How does the Jarzynski average of a donor spin respond to sweep time, temperature, final field and relaxation?

Question

I model the electron on a P donor in Si as an isolated spin ½ with an assumed g = 2 and no hyperfine coupling. It starts in equilibrium at T = 1 K. I measure its energy, sweep the z component of the field linearly from −B₀ to +B₁ in a time τ, and measure the energy again. Here B₀ = 1 T, B₁ = 2 T and τ = 100 ms, and there is an assumed constant transverse field b = 0.01 mT. I call the second reading minus the first the work W.

Which way, and by how much, do ⟨W⟩ and ⟨exp(−W/kT)⟩ move if I (a) change the sweep time, (b) halve the temperature, (c) sweep on to a higher field, or (d) let the spin relax before the second measurement?

Answer

For unitary driving the exponential average is fixed by the temperature and the two end-point spectra. It therefore stays put under (a), while (b) and (c) raise it. Change (d) removes a premise of that result and raises it by a calculable factor. All numbers below belong to your model.

The equality

Let β = 1/kT, with k Boltzmann's constant. Take a Hamiltonian H(t) with finitely many levels, non-degenerate at both ends, with eigenstates |n,0⟩ at the start and |m,τ⟩ at the finish. There are three premises: a Gibbs initial state, projective energy measurements, and a unitary evolution U between them.

The first measurement gives Eₙ(0) with probability exp(−βEₙ(0))/Z₀, where Z₀ is the initial partition function. The second then gives Eₘ(τ) with probability

p(m|n) = |⟨m,τ|U|n,0⟩|².

Summing over m gives 1 by normalisation. Summing over n gives ⟨m,τ|UU†|m,τ⟩ = 1, by completeness of the initial basis and unitarity. The matrix p(m|n) is thus doubly stochastic.

With W = Eₘ(τ) − Eₙ(0), the initial Boltzmann factor cancels in the average:

⟨exp(−βW)⟩ = (1/Z₀) Σₘ exp(−βEₘ(τ)) Σₙ p(m|n).   (1)

The inner sum is 1, which leaves the quantum Jarzynski equality,

⟨exp(−βW)⟩ = Z₁/Z₀ = exp(−βΔF).   (2)

Z₁ is the partition function of H(τ) at the initial temperature, and ΔF = −kT ln(Z₁/Z₀). The derivation does not require the final state to be thermal. Since the exponential is convex, Jensen's inequality gives exp(−β⟨W⟩) ≤ ⟨exp(−βW)⟩, so the dissipated work W_d = ⟨W⟩ − ΔF is non-negative.

Your spin

With the Pauli matrices σ and the Bohr magneton μ_B, the Hamiltonian is H = ½gμ_B B·σ. Its levels are ±ε/2, with ε = gμ_B|B|. The initial and final splittings are ε₀ = 116 μeV and ε₁ = 232 μeV.

For each end define x = βε/2. Then Z = 2 cosh x, and the equilibrium polarisation, meaning lower minus upper population, is s = tanh x. Here s₀ = 0.586 and s₁ = 0.872.

A doubly stochastic 2 × 2 matrix has one free parameter, the probability P of changing level. There are four outcomes:

lower → lower: W = −(ε₁ − ε₀)/2, probability (1 − P)(1 + s₀)/2
upper → upper: W = +(ε₁ − ε₀)/2, probability (1 − P)(1 − s₀)/2
lower → upper: W = +(ε₁ + ε₀)/2, probability P(1 + s₀)/2
upper → lower: W = −(ε₁ + ε₀)/2, probability P(1 − s₀)/2

Their mean, and the free-energy difference in (2), are

⟨W⟩ = s₀[Pε₁ − (ε₁ − ε₀)/2],   (3)

ΔF = −kT ln(cosh x₁/cosh x₀).   (4)

For P use the Landau–Zener formula. With γ = gμ_B/ħ and the sweep rate v = (B₀ + B₁)/τ,

P = exp(−πγb²/(2v)).   (5)

Its premise is a linear sweep whose end fields are much larger than both b and √(v/γ), the latter being 0.0131 mT here. Your settings give P = 0.398, ⟨W⟩ = 20.1 μeV, ΔF = -43.6 μeV and ⟨exp(−βW)⟩ = 1.66.

(a) Changing the sweep time

Reasoning. The sweep time does not appear in (4), so the exponential average cannot move. A faster sweep raises P, and by (3) it raises ⟨W⟩ by s₀ε₁ times the increase in P. By (5), halving τ turns P into √P, and doubling τ turns it into P².

The four outcomes show how the exponential average escapes. Since (1 ± s₀)/2 = exp(±x₀)/Z₀, the two outcomes ending in the lower level contribute (1 − P)exp(x₁)/Z₀ and P exp(x₁)/Z₀ to it. What one loses the other gains, and the same holds for the two ending in the upper level.

Calculation. Halving τ raises ⟨W⟩ by 31.6 μeV. Doubling τ lowers it by 32.5 μeV, which makes it negative. In the limit τ → ∞, P vanishes, but (3) and (4) leave

W_d = kT[ln cosh x₁ − ln cosh x₀ − (x₁ − x₀) tanh x₀] = 9.65 μeV.

This is positive because the convex function ln cosh x lies above its tangent at x₀. The isolated spin keeps its polarisation s₀, whereas equilibrium at the final field and temperature T would require s₁.

The mean work falls from about 102 μeV for a sudden sweep to -33.9 μeV for a slow one, while −kT ln⟨exp(−βW)⟩, summed over the four outcomes, stays at ΔF = -43.6 μeV. Both are plotted against τ at T = 1 K, with B₀ = 1 T, B₁ = 2 T and b = 0.01 mT held fixed. The gap between the curves is the dissipated work, which narrows as the sweep slows but never closes.

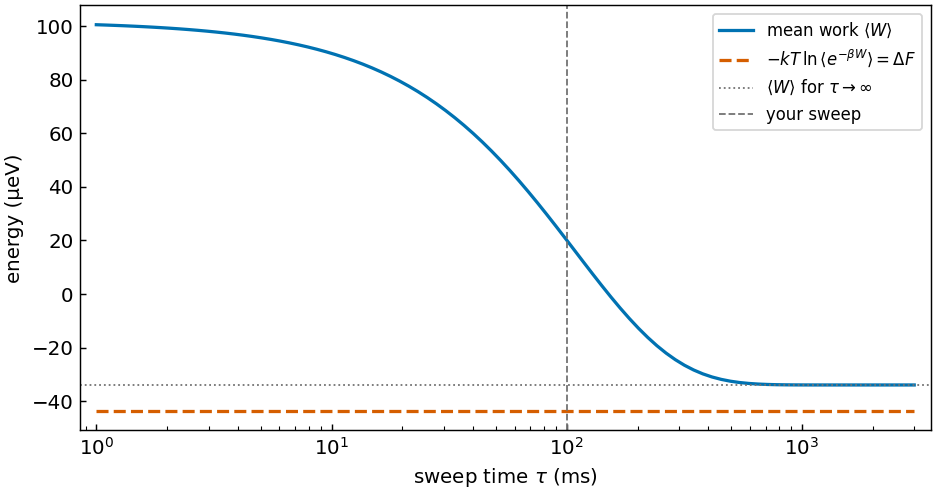

(b) Halving the temperature

Reasoning. P contains no temperature, so ⟨W⟩ scales with s₀, which grows on cooling. The bracket in (3) is positive when P exceeds (ε₁ − ε₀)/(2ε₁) = 0.250. Your sweep is above that threshold, so cooling raises ⟨W⟩. For a sweep below the threshold, cooling would lower it.

The equilibrium entropy is S = k[ln(2 cosh x) − x tanh x], and dS/dx = −kx/cosh²x is negative. Since x₁ > x₀, we have ∂ΔF/∂T = S₀ − S₁ > 0, so cooling lowers ΔF. The drop is bounded by the T → 0 value of (4), which is −(ε₁ − ε₀)/2 = -57.9 μeV. Both β and −ΔF are positive and grow, so the exponential average rises.

Calculation. The initial polarisation becomes 0.872, which multiplies ⟨W⟩ by 1.49. ΔF falls by 11.7 μeV, and the exponential average rises to 3.60. The two shifts both add to the dissipated work, which grows by 21.5 μeV.

(c) Sweeping on to a higher field

Reasoning. Keep the rate v fixed, so that P is unchanged. Differentiating (3) and (4) gives

∂⟨W⟩/∂ε₁ = s₀(P − ½),   ∂ΔF/∂ε₁ = −s₁/2.

Your P is below ½, so the spin ends more often in the lower level, which moves down as the field grows. Hence ⟨W⟩ falls. ΔF falls faster, because ∂W_d/∂ε₁ = (s₁ − s₀)/2 + s₀P is positive. The exponential average and the dissipated work therefore both rise.

Calculation. Ending at 3 T takes 133 ms and adds δε = 116 μeV to the final splitting. Along the added stretch the equilibrium polarisation lies between its old final value s₁ and 1. The drop in ΔF must then lie between s₁δε/2 = 50.5 μeV and δε/2 = 57.9 μeV. Equation (4) gives 53.7 μeV, while ⟨W⟩ falls by 6.9 μeV.

The unitary cases side by side, with energies in μeV:

Case | P | ⟨W⟩ | ΔF | W_d | ⟨exp(−βW)⟩
Your settings | 0.398 | 20.1 | -43.6 | 63.7 | 1.66
τ halved | 0.631 | 51.7 | -43.6 | 95.3 | 1.66
τ doubled | 0.159 | -12.4 | -43.6 | 31.2 | 1.66
τ → ∞ | 0 | -33.9 | -43.6 | 9.7 | 1.66
T halved | 0.398 | 29.9 | -55.2 | 85.2 | 3.60
Final field 3 T | 0.398 | 13.2 | -97.3 | 110.5 | 3.09

(d) Letting the spin relax

Reasoning. Return to your settings. Suppose that after the sweep, with probability r, a bath at temperature T replaces the spin state by the Gibbs state at the final field. The difference of the two readings now includes heat, so call it ΔE.

Equation (1) still holds for ΔE, since it uses the initial Gibbs weights and no property of U. But the new transition probability is (1 − r)p(m|n) + r(1 ± s₁)/2, with the plus sign for the lower final level. Its sum over n is 1 ± rs₁, so double stochasticity is lost. The excess goes to the lower level, which has the larger Boltzmann factor in (1), so the average must rise.

Calculation. Inserting the new sums in (1) gives

⟨exp(−βΔE)⟩ = [(1 + rs₁)exp(x₁) + (1 − rs₁)exp(−x₁)]/Z₀ = (1 + rs₁²) exp(−βΔF).

Full relaxation, r = 1, multiplies the average by 1.76. A free-energy difference read from these data with (2) would be too low by kT ln(1 + rs₁²) = 48.8 μeV.

The sweep leaves the polarisation s₀(1 − 2P), and the bath moves it towards s₁, so

⟨ΔE⟩ = ⟨W⟩ − (rε₁/2)[s₁ − s₀(1 − 2P)].

For full relaxation this is -67.1 μeV, which is below ΔF. It respects the bound that Jensen's inequality now gives, ⟨ΔE⟩ ≥ ΔF − kT ln(1 + rs₁²) = -92.4 μeV.